Problem 1. One trap, one step

LECTURER: Take a transistor channel as a sheet with local conductance s(r) > 0. The drain edge is held at φ = V, the source edge at φ = 0, and the other edges are insulating. Here φ is the electrochemical potential of the electrons divided by −q, with q > 0 the elementary charge. The current density is j = −s∇φ, with ∇·j = 0, and V is small enough for s to be independent of it. The current I runs from drain to source and counts as positive. A trap captures an electron and changes s to s + δs at fixed V. Find the relative change of I to first order in δs.

STUDENT: The whole current pattern rearranges when the trap fills. Don't I need the new pattern first?

LECTURER: Keep it as an unknown and see where it enters. Call the new potential φ* and the new current I*. Both potentials take the same values on the contacts.

Solution.

STUDENT: I start with the old current and the new potential. Since ∇·j = 0, the integral of j·∇φ* over the sheet is a boundary integral of φ* times the outward normal current. The insulating edges give zero, the source gives zero because φ* = 0 there, and the drain gives −IV. With j = −s∇φ this becomes

∫ s ∇φ·∇φ* dA = IV.

LECTURER: Now exchange the roles.

STUDENT: The new current with the old potential gives

∫ (s + δs) ∇φ*·∇φ dA = I*V.

Subtracting the two lines leaves

(I* − I) V = ∫ δs ∇φ·∇φ* dA.

Nothing has been approximated so far.

LECTURER: And the rearrangement?

STUDENT: It sits in φ* − φ. That difference is itself of first order in δs, and it is multiplied by δs, so it contributes at second order. To first order I replace φ* by φ:

δI/I = (1/IV) ∫ δs |∇φ|² dA.

The local dissipated power per area is p = j²/s = s|∇φ|², so

δI/I = (1/IV) ∫ (δs/s) p dA.

LECTURER: Setting δs = 0 in the first integral gives ∫ p dA = IV. So p/(IV) is a weight that integrates to one, and the trap's relative change of conductance is averaged with that weight.

Problem 2. A circuit that does reroute

STUDENT: I'd like to see the rearrangement drop out in a case where current really changes its route.

LECTURER: Use a bridge of five links. Node a is joined to the drain by conductance 2g₀ and to the source by g₀. Node b is joined to the drain by g₀ and to the source by 2g₀. A link of conductance g·g₀ joins a and b. The drain is at V and the source at 0. Find the current, and compare its change with the power in the bridging link when g becomes g + d.

Solution.

STUDENT: Exchanging drain with source and a with b maps the circuit onto itself, so φ_a + φ_b = V. Current balance at a reads

2(V − φ_a) = φ_a + g(φ_a − φ_b).

With φ_b = V − φ_a this gives φ_a = V(2 + g)/(3 + 2g). The voltage across the bridging link is

u(g) = φ_a − φ_b = V/(3 + 2g),

and the current leaving the drain is

I(g) = g₀[2(V − φ_a) + (V − φ_b)] = g₀V (4 + 3g)/(3 + 2g).

LECTURER: Now the change.

STUDENT: Putting the two currents over a common denominator,

I(g + d) − I(g) = g₀V d / [(3 + 2g)(3 + 2g + 2d)] = g₀ d u(g) u(g + d)/V.

That is the relation of Problem 1 with one old and one new voltage. The rerouting is the difference between u(g + d) and u(g). As d → 0 it disappears from the slope:

dI/dg = g₀u²/V.

Dividing by I, the relative step is d/g times g·g₀u²/(IV), which is the link's share of the power.

Problem 3. How far first order can be trusted

STUDENT: A trap is not an infinitesimal change. What if it removes a sizeable part of the local conductance?

LECTURER: Let the trap multiply s by 1 − η on one patch, with 0 < η < 1, and let w be the patch's share of the power before capture. Bracket the relative drop D = 1 − I*/I without expanding in η. Write G = I/V and G* = I*/V.

You may use two theorems for a linear sheet with s > 0. Dirichlet's principle says that ∫ s|∇φ|² dA, over all potentials with the given contact values, is smallest for the true potential, where it equals GV². Thomson's principle says that ∫ j²/s dA, over all divergence-free currents of total I that respect the insulating edges, is smallest for the true current, where it equals I²/G.

Solution.

STUDENT: I insert the old potential as a trial in the new sheet. On the patch the power integrand shrinks by the factor 1 − η, so

G*V² ≤ GV²(1 − ηw), hence D ≥ ηw.

Then I insert the old current as a trial. On the patch j²/s grows by the factor 1/(1 − η), so

I²/G* ≤ (I²/G)[1 + wη/(1 − η)].

Solving for G*/G and subtracting from one,

ηw ≤ D ≤ ηw/(1 − η + ηw) ≤ ηw/(1 − η).

LECTURER: The first-order value ηw is therefore a lower bound on the drop, and the true drop exceeds it by at most the factor 1/(1 − η). Test it on the bridge: start at g = 1 and halve the bridging conductance.

STUDENT: Then η = 1/2 and the link's power share is w = 0.0286. The lower bound is 0.0143, the upper bound is 0.0278, and the solved circuit gives D = 0.0179. It lies between them.

Problem 4. Many possible positions

LECTURER: Divide the channel into N cells of equal area. One trap sits in a randomly chosen cell, each cell being equally likely. When filled, it multiplies s by 1 − η throughout its cell, with the same η for every cell. Cell k has the power share w_k. Find the mean and the mean square of the first-order step, and the smallest possible mean square at fixed N and η.

STUDENT: If the power is uneven, some cells give larger steps and others smaller ones. Why shouldn't that balance out?

LECTURER: Compute both averages and look at which one balances.

Solution.

STUDENT: The step for cell k is −ηw_k. The shares add to one, so the mean step is

⟨δI/I⟩ = −η/N,

whatever the power pattern. That is the one that balances. For the square I write w_k = 1/N + (w_k − 1/N). The cross term sums to zero, and

⟨(δI/I)²⟩ = (η²/N) Σ w_k² = η²/N² + (η²/N) Σ (w_k − 1/N)².

The last sum is never negative.

LECTURER: So where is the minimum?

STUDENT: At w_k = 1/N for every cell, with the value η²/N². A uniform power density p achieves it.

LECTURER: Is uniform p also necessary?

STUDENT: The sum sees p through the cell totals. Equal power in every cell is the necessary and sufficient condition, and p may vary inside a cell without changing the result.

LECTURER: Good. Define the enhancement over the minimum as M = N Σ w_k². Then the root-mean-square step is (η/N)√M, with M ≥ 1.

Problem 5. The power map of a single pass

LECTURER: Now a model of an nMOSFET in subthreshold. Its dopants disturb the surface potential ψ, and we represent the disturbance by one smooth landscape on a square channel of side L, with the origin at its centre:

ψ = ψ₀ − U cos(2πx/L) + U cos(2πy/L).

The source is at x = −L/2 and the drain at x = L/2. The electron sheet density is taken as proportional to exp(ψ/V_T) with V_T = kT/q, the mobility as uniform, and the drain bias as small compared with V_T. Find p.

STUDENT: That landscape has a saddle at the centre. Electrons crossing from source to drain meet their lowest ψ at x = 0, and across the width ψ is highest at y = 0.

LECTURER: Yes, a mountain pass for electrons. Write a = U/V_T.

Solution.

STUDENT: The conductance is a product of a function of x and a function of y:

s = s₀ exp[−a cos(2πx/L)] exp[a cos(2πy/L)].

I try a potential that depends on x alone. Then j has no y component, which respects the insulating edges, and ∇·j = 0 requires exp[−a cos(2πx/L)] dφ/dx to be constant. Fixing the total voltage gives

dφ/dx = (V/L) exp[a cos(2πx/L)] / B,

B = (1/2π) ∫ exp(a cos θ) dθ from −π to π.

B is the modified Bessel function of order zero at a.

LECTURER: And the current?

STUDENT: The magnitude of the current density is s dφ/dx = (s₀V/(BL)) exp[a cos(2πy/L)]. Integrating over the width gives another factor LB, so I = s₀V. The power density is s(dφ/dx)², and

p/(IV) = exp[a cos(2πx/L) + a cos(2πy/L)] / (L²B²).

It peaks at the saddle. But the saddle is neither the best nor the worst conducting place in the channel, is it?

LECTURER: It is neither. At the saddle s = s₀. The best conducting points are (±L/2, 0), with s = s₀ exp(2a): much current density passes there, but the field is weak. The worst are (0, ±L/2), with s = s₀ exp(−2a): the field is strong, but little current density passes. At both kinds of point p is smaller than at the saddle by the factor exp(−2a). The trap's leverage needs current and field together.

Problem 6. Telegraph steps in the disordered channel

LECTURER: Put in numbers. The temperature is 300 K. The model's assumed parameters are a side L = 40 nm, a landscape amplitude U = 0.08 V, and a trap that, when filled, lowers ψ by Δ = 0.002 V throughout one cell of an 8 × 8 grid. Find the root-mean-square telegraph step, relative to the current with the trap empty, and compare it with a channel of uniform power density.

STUDENT: Problem 4 needed the same relative change in every cell. The conductance varies strongly over this channel, so is that justified?

LECTURER: In this model the exponential law supplies it. Lowering ψ by Δ multiplies s by exp(−Δ/V_T), whatever s was before.

Solution.

STUDENT: Then η = 1 − exp(−Δ/V_T). With V_T = 0.0259 V this is η = 0.0744, and a = 3.09. Each cell has a side of 5 nm.

Because p factorises, a cell's power share is the product of a share for its column and a share for its row. Going outward from the centre line, the four shares on either side are

f_m = (1/2πB) ∫ exp(a cos θ) dθ, from (m − 1)π/4 to mπ/4, m = 1 to 4.

They come out as

f₁ = 0.398
f₂ = 0.0911
f₃ = 0.00914
f₄ = 0.00152

and twice their sum is one.

LECTURER: Does the model have one dominant path?

STUDENT: The current density varies with y as exp[a cos(2πy/L)], so the same shares describe the current. The two middle rows fill a quarter of the width and carry 2f₁ = 79.6 % of it. That is more than half.

LECTURER: Now the enhancement.

STUDENT: The sum of squared cell shares is the square of the sum along one direction, so M = Q² with

Q = 8 · 2(f₁² + f₂² + f₃² + f₄²) = 2.67.

The steps, to first order, are:

uniform power density, every cell: η/N = 0.116 %
single pass, root mean square: ηQ/N = 0.311 %
single pass, trap in a cell touching the saddle: ηf₁² = 1.18 %

The root-mean-square step to first order is plotted against the landscape amplitude U, with the temperature held at 300 K and the trap's shift Δ at 0.002 V in one cell of the 8 × 8 grid. For a weak landscape it is close to the value for uniform power density, and it rises with U over the whole range. At the marked amplitude of 0.08 V it is 2.67 times the uniform value.

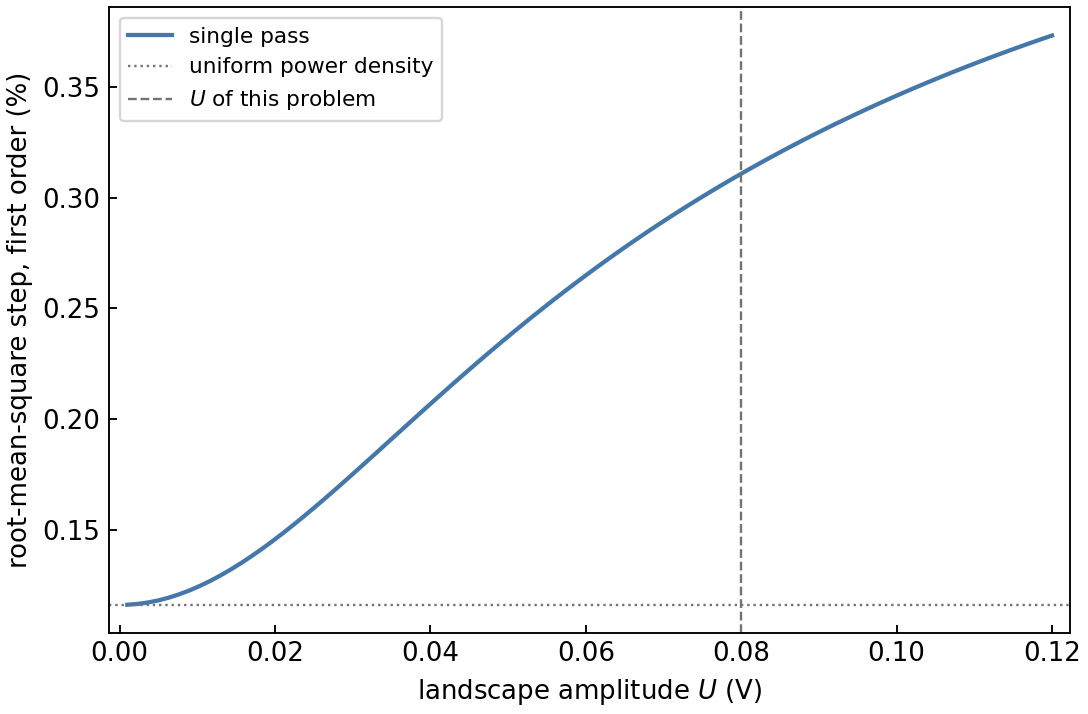

LECTURER: Is the root-mean-square value what a randomly placed trap usually shows?

STUDENT: No. The shares f₁f₁ and f₁f₂ exceed 1/N, and all other products lie below it. So twelve cells give steps above the uniform-channel value and all the others give smaller ones. The four cells touching the saddle supply 90.2 % of the mean square.

I still have one objection. We compared first-order values, and η is finite. Could the neglected terms undo the ordering?

LECTURER: Use the bracket from Problem 3.

STUDENT: Every true drop in the pass is at least ηw_k, so its true root-mean-square step is at least ηQ/N. It is at most that value divided by 1 − η, so it lies between 0.311 % and 0.336 %. In a channel with equal cell powers, the true drop is at most (η/N)/(1 − η). The ratio of the two true root-mean-square steps is therefore at least

Q(1 − η) = 2.47.

LECTURER: So in this model the single pass more than doubles the root-mean-square telegraph step, with the finite size of the trap's effect included. The mean first-order step is the same in both channels. What the disorder changes is how unevenly the power, and with it the sensitivity to a trap, is spread over the area.